# The asperity radius of least adhesion, inferred from six pull-off forces

Dear colleague,

Six pull-off forces, taken on asperities of different radii, determine the Hamaker constant $A$ and the contact gap $D_0$ of an adhesion model, and through them the asperity radius at which a particle is held most weakly. I derive the force law, invert it for these two parameters, and then follow random and systematic errors from the readings to the result.

## The readings

The setting is a ceria sphere of diameter 300 nm, hence of radius $R$ = 150 nm, on deposited oxide in dilute ammonia. In each reading the sphere sits on the apex of one hemispherical asperity of radius $r$ and is pulled off along the surface normal. The readings are made up for this exercise and rounded to the nearest 5 pN, so what follows from them describes a model system and is no statement about real ceria or oxide.

| Reading $i$ | Asperity radius $r_i$ (nm) | Pull-off force $F_i$ (pN) |
|---|---|---|
| 1 | 1.5 | 215 |
| 2 | 2.0 | 160 |
| 3 | 4.0 | 170 |
| 4 | 6.0 | 245 |
| 5 | 9.0 | 355 |
| 6 | 12.0 | 435 |

I take the logarithms of the $n=6$ forces to carry independent errors of zero mean and equal standard deviation $\sigma$, corresponding to a relative error of 5.0 %. The radii are treated as known in the fit, and their calibration is examined afterwards.

## The force law

The premises are these.

1. Both bodies are rigid. The oxide is a half-space carrying one hemisphere of the same material, and the centre of the particle lies on the axis of that hemisphere.
2. At contact a gap $D_0$, the same for every $r$, separates the particle from the apex.
3. The interaction is non-retarded and pairwise additive. Two volume elements a distance $\rho$ apart have the energy $-A\,dV_1\,dV_2/(\pi^2\rho^6)$, where $A>0$ is the Hamaker constant of particle and oxide across the solution. The model contains no other force; a double-layer force will enter later as an error in the data.
4. The lengths are ordered as $D_0\ll r\ll R$.

Attraction counts as positive. The integral of $\rho^{-6}$ over a half-space at distance $z$ is $\pi/(6z^3)$. A unit volume at that distance therefore has the energy $-A/(6\pi z^3)$ and is attracted with the force $A/(2\pi z^4)$. This force falls with distance, so the pull-off force equals the attraction at contact.

The flat part of the oxide lies at the distance $H=r+D_0$ from the particle. A slice of the particle at height $u$ above its lowest point has the area $\pi(2Ru-u^2)$, which gives

$$F_{\rm base}=\frac A2\int_0^{2R}\frac{2Ru-u^2}{(H+u)^4}\,du=\frac{2AR^3}{3H^2(H+2R)^2}.$$

For $H\ll R$ this becomes $AR/(6H^2)$. Since $r\ll R$, I treat the particle as a half-space when computing its attraction to the asperity. Slicing the hemisphere from its apex gives

$$F_{\rm asp}=\frac A2\int_0^{r}\frac{2ru-u^2}{(D_0+u)^4}\,du=\frac{Ar}{6D_0^2}\,h,\qquad h=\frac{r^2(r+2D_0)}{(r+D_0)^3}.\tag{1}$$

For $D_0\ll r$ the factor $h$ tends to 1. The sum of the two limiting forms is the law I fit:

$$F=\frac{A}{6D_0^2}\left[r+\frac{R}{(1+r/D_0)^2}\right]=\frac A6\,g,\qquad g=\frac{r}{D_0^2}+\frac{R}{(r+D_0)^2}.\tag{2}$$

A larger asperity attracts the particle more strongly through the first term and holds it farther from the base in the second. The derivative $dF/dr$ vanishes where $(r+D_0)^3=2RD_0^2$. With the abbreviation $s=(2RD_0^2)^{1/3}$, the optimum radius and the force there are

$$r_*=s-D_0,\qquad F_{\min}=\frac{A}{6D_0^2}\left(\frac32\,s-D_0\right).\tag{3}$$

This is the least force of equation (2), because with $t=(r+D_0)/s$

$$F-F_{\min}=\frac{A}{6D_0^2}\,\frac{s\,(t-1)^2(2t+1)}{2t^2}\ge0 .$$

The radius $r_*$ does not contain $A$. For comparison, flat oxide has no asperity term and $H=D_0$, so it holds the particle with $F_0=AR/(6D_0^2)$.

## The inversion

Let $w=r/(D_0^2\,g)$ be the share of the force carried by the asperity. Logarithmic differentiation of equation (2) gives

$$d\ln F=d\ln A-q\,d\ln D_0+(1-w)\,d\ln R+m\,d\ln r,\tag{4}$$

with

$$q=2w+\frac{2(1-w)D_0}{r+D_0},\qquad m=w-\frac{2(1-w)\,r}{r+D_0}.$$

For a trial gap $D_0$, each reading yields a Hamaker constant of its own, $A_i=6F_i/g(r_i)$. I choose the gap that makes these agree best, by minimising

$$\chi^2=\frac1{\sigma^2}\sum_i\left(\ln\frac{A_i}{A}\right)^2 .$$

At fixed $D_0$ the best $A$ is the geometric mean of the $A_i$. Since $d\ln A_i/d\ln D_0=q_i$, the remaining condition is

$$\sum_i q_i\ln\frac{A_i}{A}=0,\tag{5}$$

which is one equation for $D_0$ once that mean is inserted. Solving it numerically between 0.1 and 1 nm gives $D_0$ = 0.295 nm and $A$ = 1.95 × 10⁻²⁰ J. The fit has $\chi^2$ = 3.4 for four degrees of freedom, so the scatter is compatible with the stated $\sigma$. The fitted forces and the sensitivities are:

| $r_i$ (nm) | Fitted force (pN) | $w_i$ | $q_i$ |
|---|---|---|---|
| 1.5 | 207 | 0.271 | 0.781 |
| 2.0 | 167 | 0.447 | 1.036 |
| 4.0 | 176 | 0.850 | 1.720 |
| 6.0 | 236 | 0.948 | 1.901 |
| 9.0 | 342 | 0.984 | 1.968 |
| 12.0 | 451 | 0.993 | 1.986 |

Equation (3) then puts the optimum at $r_*$ = 2.67 nm, between the second and third readings, with $F_{\min}$ = 155 pN. Flat oxide would give $F_0$ = 5.60 nN, so the optimum asperity lowers the adhesion by a factor of 36.

The pull-off force of equation (2) is plotted against the asperity radius, together with its two terms and the six readings, for $R$ = 150 nm and the fitted $A$ = 1.95 × 10⁻²⁰ J and $D_0$ = 0.295 nm. The attraction of the base falls steeply with $r$ while that of the asperity rises linearly, so their sum passes through a minimum at $r_*$. The base carries most of the force in the first two readings, and the asperity in the other four.

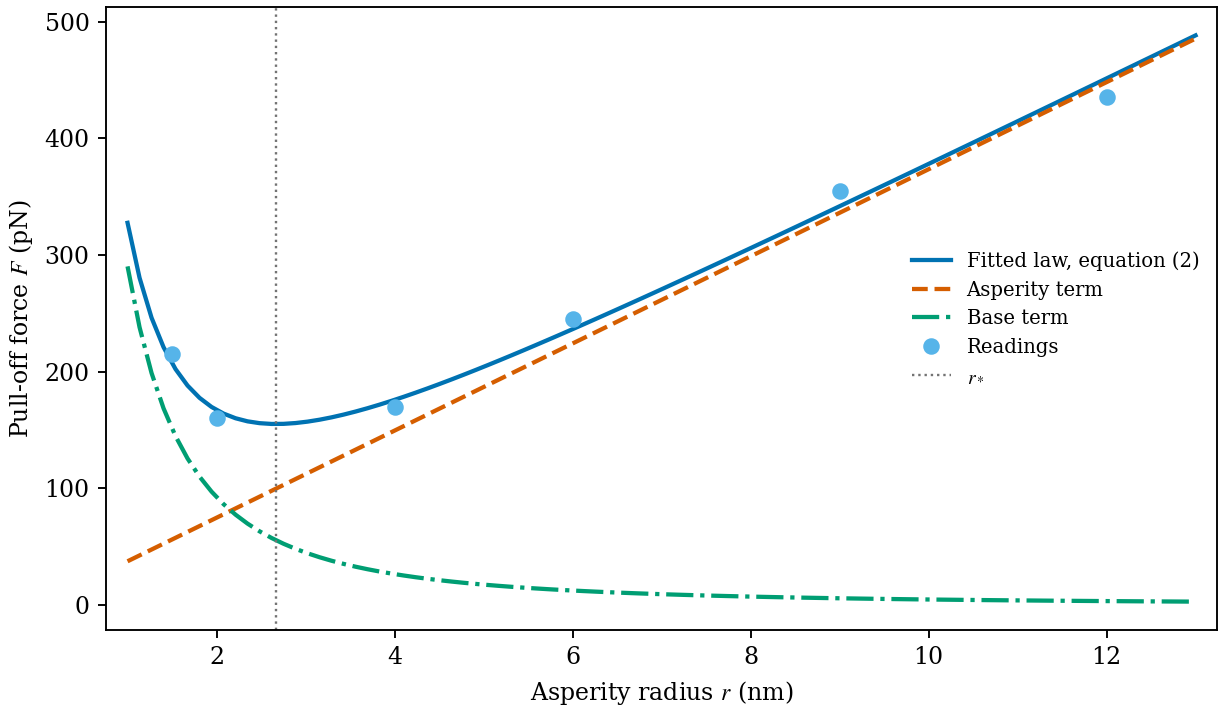

## How errors carry through

I work to first order in errors and residuals, with all coefficients evaluated at the fit. Let $\delta$ denote the value entered or inferred minus the true value. By equation (4), the errors in the inputs of reading $i$ act through the combination

$$e_i=\delta\ln F_i-(1-w_i)\,\delta\ln R-m_i\,\delta\ln r_i ,$$

and the residual $\ln(A_i/A)$ becomes $e_i-\delta\ln A+q_i\,\delta\ln D_0$. Minimising the sum of its squares is a straight-line regression of $e_i$ on $q_i$. With a bar for the mean over the readings and $S=\sum_i(q_i-\bar q)^2$,

$$\delta\ln D_0=-\frac1S\sum_i(q_i-\bar q)\,e_i,\qquad \delta\ln A=\bar e+\bar q\,\delta\ln D_0.\tag{6}$$

Differentiating equation (3) and using equation (6) carries these shifts to the optimum:

$$\delta\ln r_*=\eta\,\delta\ln D_0+(1-\eta)\,\delta\ln R,\tag{7}$$

$$\delta\ln F_{\min}=\bar e+(\bar q-q_*)\,\delta\ln D_0+(1-w_*)\,\delta\ln R,\tag{8}$$

where

$$\eta=\frac{2s/3-D_0}{s-D_0},\qquad q_*=\frac{4s-2D_0}{3s-2D_0},\qquad 1-w_*=\frac{s}{3s-2D_0}.$$

For our readings $\bar q$ = 1.57, $S$ = 1.37, $\eta$ = 0.630 and $q_*$ = 1.36.

### Random errors in the forces

Here the $e_i$ are independent, with variance $\sigma^2$. The mean $\bar e$ has the variance $\sigma^2/n$, and it is uncorrelated with $\delta\ln D_0$ because the weights $q_i-\bar q$ sum to zero. The variances of the two contributions therefore add:

| Quantity | Relative standard error | Value (%) |
|---|---|---|
| $D_0$ | $\sigma/\sqrt S$ | 4.3 |
| $A$ | $\sigma\sqrt{1/n+\bar q^{\,2}/S}$ | 7.0 |
| $r_*$ | $\eta\,\sigma/\sqrt S$ | 2.7 |
| $F_{\min}$ | $\sigma\sqrt{1/n+(\bar q-q_*)^2/S}$ | 2.2 |

The least force is better determined than either parameter from which it is computed. The reason is that the errors of $\ln A$ and $\ln D_0$ have the correlation coefficient $\bar q/\sqrt{\bar q^{\,2}+S/n}$ = 0.96: a larger Hamaker constant is compensated by a larger gap. Treating them as independent would assign $F_{\min}$ an error of 9.1 %.

The error of the gap is set by the spread of the $q_i$, which tells you how to choose the asperities. As $w$ approaches 1, $q$ approaches 2 and a reading measures the combination $A/D_0^2$. A reading on flat oxide measures that same combination. The separation of $A$ from $D_0$ therefore comes from asperities small enough for the base to carry a substantial share of the force. Without the two readings below $r_*$, the sum $S$ would fall to 0.044, and the errors of $D_0$ and $r_*$ would grow by a factor of 5.6.

### Systematic errors

Equations (6) to (8) also hold for errors common to all readings. I consider a wrong force calibration, a wrong particle radius, a wrong length scale for the asperities, and an overlooked double-layer repulsion $f$. For the last I assume a model value of 10 pN, independent of $r$, so that $e_i=-f/F(r_i)$. The resulting shifts, in per cent, are:

| Error | $A$ | $D_0$ | $r_*$ | $F_{\min}$ |
|---|---|---|---|---|
| All forces 1 % too high | 1 | 0 | 0 | 1 |
| $R$ entered 1 % too large | -1.181 | -0.594 | -0.004 | -0.018 |
| All $r_i$ entered 1 % too large | 2.181 | 1.594 | 1.004 | 0.018 |
| Repulsion $f$ overlooked | -7.22 | -1.86 | -1.17 | -4.70 |

The second and third rows add up to 1, 1, 1 and 0. They must, since equation (2) is unchanged when $A$ and all lengths are multiplied by one factor.

An error in $R$ changes $A$ by more than its own relative size, yet less than a twentieth of it reaches $r_*$. To see why, write equation (2) as

$$F=a\left[r+\frac{s^3}{2(r+D_0)^2}\right],\qquad a=\frac{A}{6D_0^2}.$$

With $a$ and $s$ as the fitted parameters, $R$ enters through nothing but the small offset $D_0=\sqrt{s^3/(2R)}$ added to $r$. An error in the length scale of the asperities, by contrast, passes to $r_*$ nearly one to one. Of the three calibrations, that is the one which matters for locating the optimum.

### The premise of a small gap

The fitted gap lets us examine premise 4. Over the six readings the largest $D_0/r$ is 0.20 and the largest $H/R$ is 0.082, so the condition $D_0\ll r$ is the less well satisfied. Equation (1) gives the means of removing this condition while keeping the premise $r\ll R$, because

$$rh=r-D_0+\frac{D_0^3\,(2r+D_0)}{(r+D_0)^3}.$$

With the particle treated as a half-space, the leading correction in $D_0/r$ to the asperity term is thus the constant $-A/(6D_0)$, which at fixed parameters lowers the curve without moving its minimum. I repeated the fit with $rh$ in place of $r$ in the first term of $g$ and minimised that force numerically. The results are $A$ = 2.10 × 10⁻²⁰ J, $D_0$ = 0.300 nm, $r_*$ = 2.70 nm and $F_{\min}$ = 152 pN. The optimum radius moves by less than its standard error, while $A$ moves by an amount comparable to its own.

## The answer

Within equation (2), the readings place the least adhesion at $r_*$ = 2.67 ± 0.07 nm, where $F_{\min}$ = 155 ± 3 pN. The uncertainties are one standard error from the scatter of the forces.

I made the readings from equation (2) with the assumed model parameters $A$ = 2.0 × 10⁻²⁰ J and $D_0$ = 0.30 nm, then added scatter and rounded. These parameters give $r_*$ = 2.70 nm and $F_{\min}$ = 156 pN, so the inversion recovers all four quantities within one standard error.

With best regards